# Prediction: X-ray reflection with the scattering turned down

Two oxide stacks on ruthenium (Ru), A and B, contain TiO₂ over Ta₂O₅ with the two thicknesses exchanged. In the calculation below, each arrow is the wave reflected once from one interface. Its length is the effective step in electron density, and its direction is the phase. The squared length of the black sum gives the relative reflectivity at momentum transfer $q$. Interfaces are sharp, and absorption and multiple reflections are left out.

The top row uses the Born approximation, which ignores refraction; the bottom row includes it. What happens if the scattering strength per electron, set by the classical electron radius $r_e$, is cut to one tenth? Nature offers no such knob, but a program does.

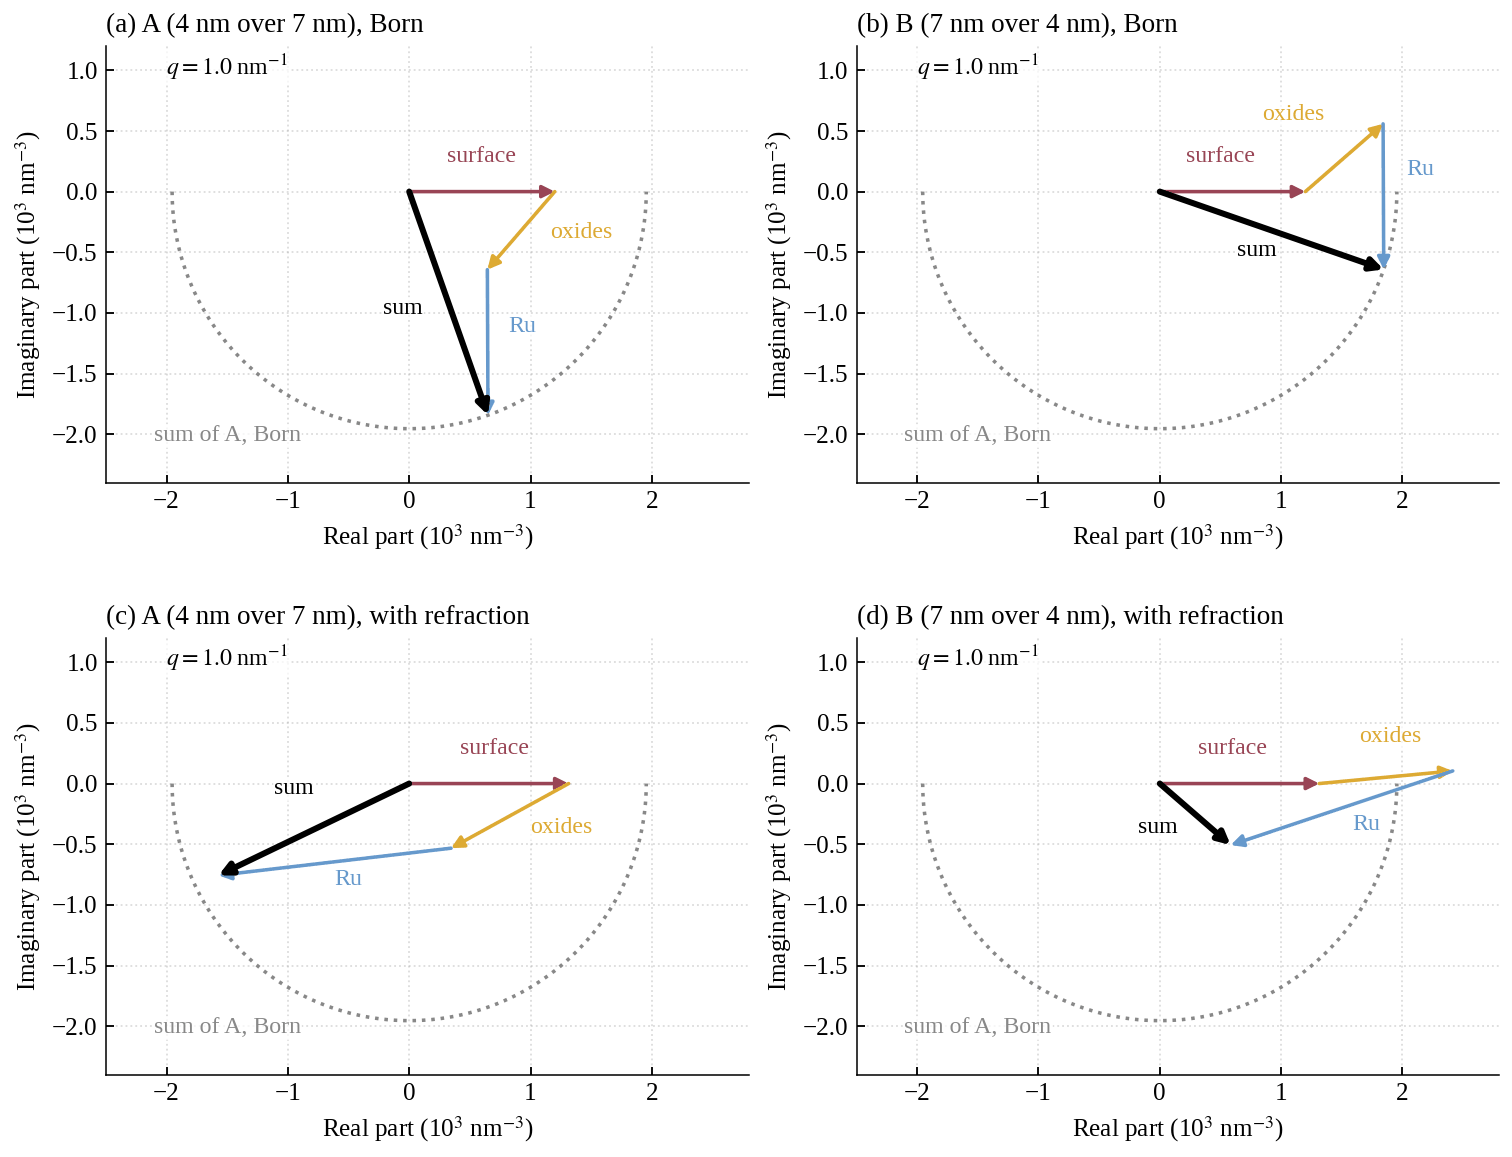

**The top row should not change at all.** Its arrows are density steps, turned by phases that depend only on $q$ and depth. The common factor $r_e^2$ in the reflectivity is not drawn.

**The bottom row should almost become the top row.** Follow the blue Ru arrow from (a) to (c): refraction turns it clockwise by a little less than a quarter turn. This happens because the wave has a smaller wavenumber inside the layers and gathers less phase on its way down and back. The missing phase is nearly proportional to $r_e$, so at one tenth strength the turn should be only about 8°, or 0.14 rad. The extra length of the arrows should nearly vanish too.

Now start from (a) and make that small turn. The blue arrow is 1.2 units long, so its tip moves left by about

$$1.2\times0.14\approx0.17 .$$

The black arrow in (a) points mostly downwards. A push to the left therefore mainly swings it along the dotted arc and hardly changes its length.

In (b) the blue arrow also points down, and refraction also pushes its tip left. But look at where the black arrow points there: the same kind of push now mainly shortens it. The yellow arrow's turn and the small stretches offset part of this loss.

Adding all three arrows at the reduced strength gives these predictions:

- **New panel (c):** a black arrow of length about 1.93, just inside the arc.
- **New panel (d):** a black arrow of length about 1.89, slightly further inside.

The squared lengths then differ by about 4%. For comparison, read the two black lengths in the present bottom row and square their ratio.

The setting thus shows what the Born approximation does. It keeps the interference between the interfaces but drops the turning and stretching of the arrows. As $r_e$ is lowered further, both black tips should close in on the arc, and the two stacks should become indistinguishable by their relative reflectivity.